**Student:** An antiferromagnet has no net moment at rest, so what sets the speed and width of its domain walls?

**Lecturer:** The staggered order, which acquires inertia. These are the premises.

- Two sublattices have magnetisations $\mathbf M_1,\mathbf M_2$ of fixed length $M_0$. With $\gamma>0$ in rad s⁻¹ T⁻¹ and Gilbert damping $\alpha$,
$$\dot{\mathbf M}_i=-\gamma\,\mathbf M_i\times\mathbf B_i+\frac{\alpha}{M_0}\mathbf M_i\times\dot{\mathbf M}_i,\qquad \mathbf B_i=-\frac{\delta U}{\delta\mathbf M_i}.$$
- Define $\mathbf M=\mathbf M_1+\mathbf M_2$, $\mathbf L=\mathbf M_1-\mathbf M_2$ and $\mathbf n=\mathbf L/|\mathbf L|$. Equal lengths give $\mathbf M\cdot\mathbf n=0$.
- The energy density is
$$u=\frac{\mu_0}{2\chi_\perp}\mathbf M^2+\frac A2(\nabla\mathbf n)^2+w(\mathbf n).$$
- Let $\mathbf b$ be the part of $A\nabla^2\mathbf n-\partial w/\partial\mathbf n$ perpendicular to $\mathbf n$. The turning rates of $\mathbf n$ and $\mathbf M$, and the rate $\gamma|\mathbf b|/2M_0$, are small against $\omega_E=2\gamma\mu_0M_0/\chi_\perp$, and $\alpha\ll1$.
- Everything varies slowly over an atomic spacing.

**Student:** Why is $\chi_\perp$ the perpendicular susceptibility?

**Lecturer:** Add $-\mathbf M\cdot\mathbf B$ with $\mathbf B\perp\mathbf n$ and minimise over $\mathbf M$: the result is $\mathbf M=\chi_\perp\mathbf B/\mu_0$.

### Eliminating the magnetisation

**Lecturer:** To leading order $|\mathbf L|=2M_0$, so the fields are
$$\mathbf B_{1,2}=-\frac{\mu_0}{\chi_\perp}\mathbf M\pm\frac{\mathbf b}{2M_0}.$$
Subtracting and adding the two equations of motion gives
$$\dot{\mathbf L}=\frac{\gamma\mu_0}{\chi_\perp}\mathbf L\times\mathbf M-\frac{\gamma}{2M_0}\mathbf M\times\mathbf b+\frac{\alpha}{2M_0}(\mathbf M\times\dot{\mathbf L}+\mathbf L\times\dot{\mathbf M}),$$
$$\dot{\mathbf M}=-\frac{\gamma}{2M_0}\mathbf L\times\mathbf b+\frac{\alpha}{2M_0}(\mathbf M\times\dot{\mathbf M}+\mathbf L\times\dot{\mathbf L}).$$

**Student:** You are about to throw terms away.

**Lecturer:** By the premises. In the first equation the exchange term has size $\omega_E|\mathbf M|$; the others have size $|\mathbf M|$ times a slow rate. In the second, $\mathbf M\times\dot{\mathbf M}$ is of second order in $|\mathbf M|/2M_0$. With $\mathbf L=2M_0\mathbf n$,
$$\dot{\mathbf n}=\frac{\gamma\mu_0}{\chi_\perp}\mathbf n\times\mathbf M,\qquad \dot{\mathbf M}=-\gamma\,\mathbf n\times\mathbf b+2\alpha M_0\,\mathbf n\times\dot{\mathbf n}.$$
Cross the first with $\mathbf n$ and use $\mathbf n\cdot\mathbf M=0$:
$$\mathbf M=-\frac{\chi_\perp}{\mu_0\gamma}\,\mathbf n\times\dot{\mathbf n}.$$
The magnetisation is a slave of $\mathbf n$, with $|\mathbf M|/2M_0=|\dot{\mathbf n}|/\omega_E$. Insert it in the second equation, where $\dot{\mathbf n}\times\dot{\mathbf n}=0$, and divide by $-\gamma$:
$$\mathbf n\times\left(\rho\ddot{\mathbf n}+\eta\dot{\mathbf n}-A\nabla^2\mathbf n+\frac{\partial w}{\partial\mathbf n}\right)=0,\qquad \rho=\frac{\chi_\perp}{\mu_0\gamma^2},\quad \eta=\frac{2\alpha M_0}{\gamma}.$$

**Student:** Where is the Lagrangian?

**Lecturer:** Take
$$\mathcal L=\frac\rho2\dot{\mathbf n}^2-\frac A2(\nabla\mathbf n)^2-w(\mathbf n),\qquad |\mathbf n|=1.$$
Allowed variations are $\delta\mathbf n=\boldsymbol\epsilon\times\mathbf n$. After integration by parts, the coefficient of $\boldsymbol\epsilon$ is $\mathbf n\times(-\rho\ddot{\mathbf n}+A\nabla^2\mathbf n-\partial w/\partial\mathbf n)$. Setting it to zero gives the undamped equation; the Rayleigh function $\eta\dot{\mathbf n}^2/2$ supplies the damping. The inertia is exchange energy of the slaved moment: $\mu_0\mathbf M^2/2\chi_\perp=\rho\dot{\mathbf n}^2/2$.

**Student:** A factor of two in $\rho$ could have slipped.

**Lecturer:** Check it on a uniform state with $w=\frac K2(1-n_z^2)$, $K>0$ and $\alpha=0$. Linearise the original sublattice equations about $\mathbf M_{1,2}=\pm M_0\hat{\mathbf z}$, with $m_j=M_{jx}+iM_{jy}\propto e^{i\omega t}$, $\kappa=\mu_0/\chi_\perp$ and $q=K/4M_0^2$:
$$\omega\begin{pmatrix}m_1\\m_2\end{pmatrix}=\gamma M_0\begin{pmatrix}\kappa+q&\kappa-q\\q-\kappa&-\kappa-q\end{pmatrix}\begin{pmatrix}m_1\\m_2\end{pmatrix}.$$
The trace is zero and the determinant is $-4\gamma^2M_0^2\kappa q=-K/\rho$, so $\omega^2=K/\rho$. The sigma model gives the same from $\rho\ddot n_x+Kn_x=0$.

### The driven wall

**Student:** Now push a wall with a uniform field.

**Lecturer:** In this model a uniform field along $z$ couples to $M_z$, which vanishes in both domains at rest, so it favours neither. I take a staggered field $B_s\hat{\mathbf z}$ instead, with energy $-B_s\hat{\mathbf z}\cdot\mathbf L=-h\,n_z$ and $h=2M_0B_s>0$. In polar angles about $z$,
$$w=\frac K2\sin^2\theta-h\cos\theta.$$
At $\theta=\pi$ the curvature is $w''=K-h$, so the disfavoured domain is metastable for $h<K$, which I assume.

For a planar wall with constant azimuth $\varphi$,
$$\rho\ddot\theta+\eta\dot\theta-A\theta''+K\sin\theta\cos\theta+h\sin\theta=0.$$
Try $\theta=2\arctan e^{(x-vt)/\Delta}$, with the favoured domain on the left. Then
$$\theta'=\frac{\sin\theta}{\Delta},\quad \theta''=\frac{\sin\theta\cos\theta}{\Delta^2},\quad \dot\theta=-v\theta',\quad \ddot\theta=v^2\theta'',$$
and the equation becomes
$$\sin\theta\cos\theta\left[K-\frac{A-\rho v^2}{\Delta^2}\right]+\sin\theta\left[h-\frac{\eta v}{\Delta}\right]=0.$$

**Student:** Damping singles out a rest frame. Why should a relativistic profile survive it?

**Lecturer:** Because drive and damping are both proportional to $\sin\theta$ and cancel at every point. The two angular functions are independent, so each bracket vanishes. With $c^2=A/\rho$ and $\Delta_0=\sqrt{A/K}$,
$$\Delta=\Delta_0\sqrt{1-\frac{v^2}{c^2}},\qquad v=\frac{h\Delta}{\eta}.$$
At small drive $\Delta\to\Delta_0$, which defines the linear-mobility velocity $v_0=h\Delta_0/\eta=\gamma B_s\Delta_0/\alpha$. Hence $v=v_0\sqrt{1-v^2/c^2}$; squaring and collecting $v^2$ gives
$$\boxed{v=\frac{v_0}{\sqrt{1+v_0^2/c^2}}}\qquad \Delta=\frac{\Delta_0}{\sqrt{1+v_0^2/c^2}}.$$

**Student:** Does the energy balance?

**Lecturer:** The domains differ by $2h$ in energy density, so the drive delivers $2hv$ per unit wall area. Damping removes $\eta\int\dot\theta^2dx=2\eta v^2/\Delta$. Equating them returns $v=h\Delta/\eta$.

### No Walker breakdown

**Student:** Surely a hard enough push makes the wall precess.

**Lecturer:** Walker breakdown means that above a critical drive the rigidly moving solution ceases to exist and the azimuth precesses. Here the boxed formula gives a rigid solution with $v<c$ and $\Delta>0$ for every $0<h<K$.

Precession is not fed either. Since $w$ does not depend on $\varphi$, the azimuthal equation is
$$\partial_t(\rho\sin^2\theta\,\dot\varphi)+\eta\sin^2\theta\,\dot\varphi=\partial_x(A\sin^2\theta\,\varphi').$$
Integrate over $x$; the flux vanishes in the domains, where $\sin\theta\to0$. Thus $J=\rho\int\sin^2\theta\,\dot\varphi\,dx$ obeys $\dot J=-(\eta/\rho)J$ and decays whatever $h$ is. A wall of constant width precessing uniformly at a fixed nonzero rate would need a constant nonzero $J$, a contradiction.

### Numbers for a model wall

**Student:** Give me a model antiferromagnet whose walls saturate near 20 km/s.

**Lecturer:** Take one with every material parameter assumed: $A=$ 10⁻¹¹ J/m, $\chi_\perp=$ 10⁻³, $K=$ 2.5 × 10⁴ J/m³, $M_0=$ 4 × 10⁵ A/m, $\alpha=$ 0.001, atomic spacing 0.4 nm, and $\gamma=g\mu_B/\hbar$ with $g=$ 2. Then $\rho=$ 2.57 × 10⁻²⁰ J s²/m³, $\Delta_0=$ 20.0 nm and $c=$ 19.7 km/s. For three chosen staggered fields:

| $B_s$ (mT) | $v_0$ (km/s) | $v$ (km/s) | $\Delta$ (nm) |
|---|---|---|---|
| 2 | 7.04 | 6.63 | 18.8 |
| 10 | 35.2 | 17.2 | 9.78 |
| 20 | 70.4 | 19.0 | 5.40 |

**Student:** Do the premises survive in the last row?

**Lecturer:** There $h/K=$ 0.640, below one. The peak turning rate $v/\Delta$ is 0.0199 of $\omega_E$. The bound $|\mathbf b|\le A/\Delta^2+K+h$ keeps $\gamma|\mathbf b|/2M_0$ below 4.8 × 10⁻⁴ of $\omega_E$, and $\Delta$ spans 13.5 atomic spacings. Doubling the field from the second row to the third doubles $v_0$ but raises $v$ by 10.4 %: the model wall saturates towards $c$.

The wall velocity $v$ is plotted against the staggered field $B_s$ on logarithmic axes, with the material parameters fixed at the values assumed above. It follows the linear-mobility velocity $v_0$ at small fields and levels off below $c$ at large ones. The two limiting lines cross at $B_s=$ 5.60 mT, where $v_0=c$ and the full result lies a factor $\sqrt2$ below both.

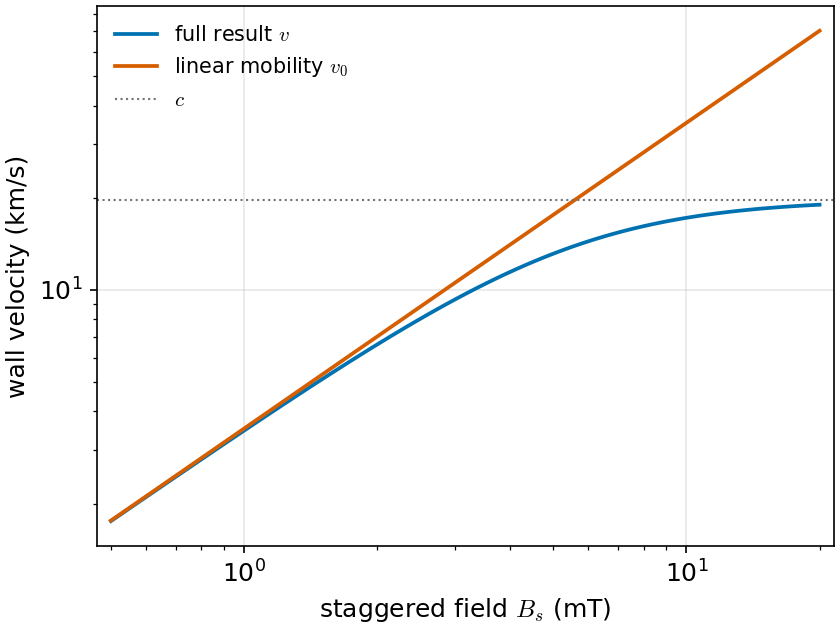

